\textbf{(a) Where the assumption enters.}
A model silicon nanowire forms a periodic cell of length $L$. Its sides are insulated, its temperature $T$ is uniform over each cross-section, and its volumetric heat capacity $c$ and conductivity $\kappa$ are constant. At $t=0$ the half $0<x<L/2$ is at $T_0+\Delta T_0/2$ and the other half at $T_0-\Delta T_0/2$. Energy conservation reads
\begin{equation}
c\,\partial_t T=-\partial_x J .
\end{equation}
The assumption examined is that the heat flux $J$ follows the gradient without delay, $J=-\kappa\,\partial_x T$. The mode $\sin[2\pi(2m+1)x/L]$ then decays at the rate $(2m+1)^2/\tau$. Its coefficient in the initial step is $2\Delta T_0/[(2m+1)\pi]$, and the hot-half mean of the sine minus its cold-half mean is $4/[(2m+1)\pi]$. Hence the difference of mean temperatures is
\begin{equation}
\Delta T(t)=\sum_{m=0}^{\infty}\frac{8\,\Delta T_0}{(2m+1)^2\pi^2}\,e^{-(2m+1)^2t/\tau},
\qquad \tau=\frac{cL^2}{4\pi^2\kappa}.
\end{equation}
At late times the $m=0$ term dominates, and its decay rate $s$ gives $\kappa=cL^2s/(4\pi^2)$.

\textbf{(b) First correction.}
Let the flux relax with a single time $\tau_J$:
\begin{equation}
J+\tau_J\,\partial_t J=-\kappa\,\partial_x T .
\end{equation}
Taking $\partial_x$ and using energy conservation gives
\begin{equation}
\tau_J\,\partial_t^2T+\partial_tT=\frac{\kappa}{c}\,\partial_x^2T .
\end{equation}
A mode decaying as $e^{-st}$ therefore obeys
\begin{equation}
\tau_J s^2-s+\frac{(2m+1)^2}{\tau}=0 .
\end{equation}
For $m=0$ and $\varepsilon=\tau_J/\tau<1/4$ the roots are
\begin{equation}
s_\pm=\frac{1\pm\sqrt{1-4\varepsilon}}{2\tau_J},
\qquad
s_-=\frac{1}{\tau}\left[1+\varepsilon+O(\varepsilon^2)\right].
\end{equation}
Here $s_-<1/(2\tau_J)$. For $m\ge1$ a root either has real part at least $1/(2\tau_J)$ or is the smaller real root, which increases with $m$. So $s_-$ governs the late decay.

If $J=0$ at $t=0$, each mode starts with zero time derivative, and the $m=0$ term is multiplied by
\begin{equation}
f(t)=\frac{s_+e^{-s_-t}-s_-e^{-s_+t}}{s_+-s_-}
\end{equation}
in place of $e^{-t/\tau}$. With prefactor and rate each taken to first order in $\varepsilon$, the late signal is
\begin{equation}
\Delta T(t)\simeq\frac{8\,\Delta T_0}{\pi^2}(1+\varepsilon)\,e^{-(1+\varepsilon)t/\tau}.
\end{equation}
Reading the slope with the formula of part (a) yields an apparent conductivity
\begin{equation}
\kappa_{\rm app}=\frac{cL^2s_-}{4\pi^2}
=\kappa\left[1+\frac{4\pi^2\kappa\tau_J}{cL^2}+O(\varepsilon^2)\right].
\end{equation}
The delay makes the inferred conductivity too high, by a first-order fraction proportional to $L^{-2}$. The quadratic equation also supplies the repair to all orders in $\varepsilon$: $\kappa=\kappa_{\rm app}(1-s_-\tau_J)$.

\textbf{(c) Size in the nanowire.}
Take $L=$ 100~nm and the assumed model parameters $\kappa=$ 20~W\,m$^{-1}$\,K$^{-1}$, $c=$ 1.6~J\,cm$^{-3}$\,K$^{-1}$ and $\tau_J=$ 1~ps. Then $\tau=$ 20.3~ps and $\varepsilon=$ 0.0493, which satisfies $\varepsilon<1/4$.

The first correction raises the inferred conductivity by 4.93\%; the full root $s_-$ raises it by 5.49\%. The apparent value is 21.1~W\,m$^{-1}$\,K$^{-1}$. Doubling $L$ at fixed $\kappa$, $c$ and $\tau_J$ reduces the first correction to 1.23\%.

How far can the cell be shortened before the first correction misjudges the error in the inferred conductivity? The figure shows the relative excess of $\kappa_{\rm app}$ over $\kappa$ against $L$, from the full root $s_-$ and to first order in $\varepsilon$, with $\kappa=$ 20~W\,m$^{-1}$\,K$^{-1}$, $c=$ 1.6~J\,cm$^{-3}$\,K$^{-1}$ and $\tau_J=$ 1~ps held fixed. The curves nearly coincide for long cells but separate as $L$ shrinks: at $L=$ 50~nm the full excess is 37.1\%, while the first correction gives only 19.7\%.

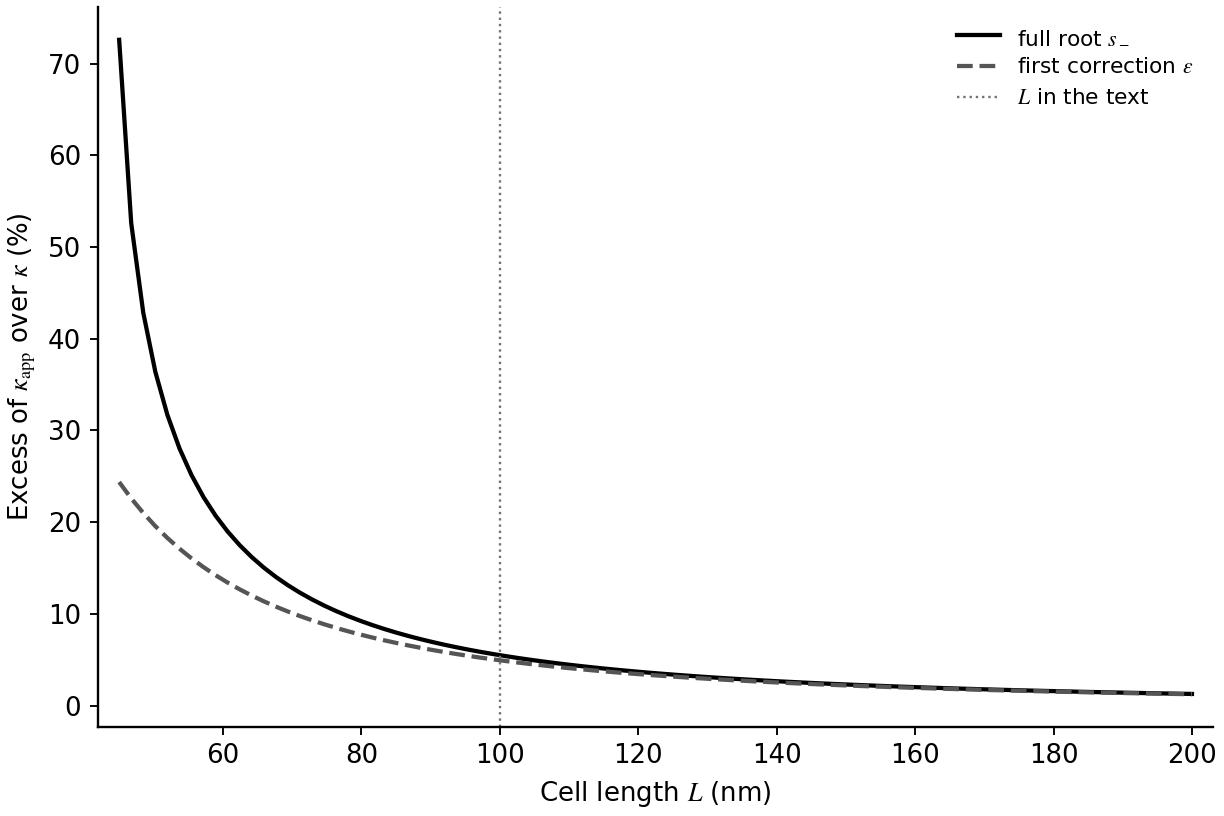

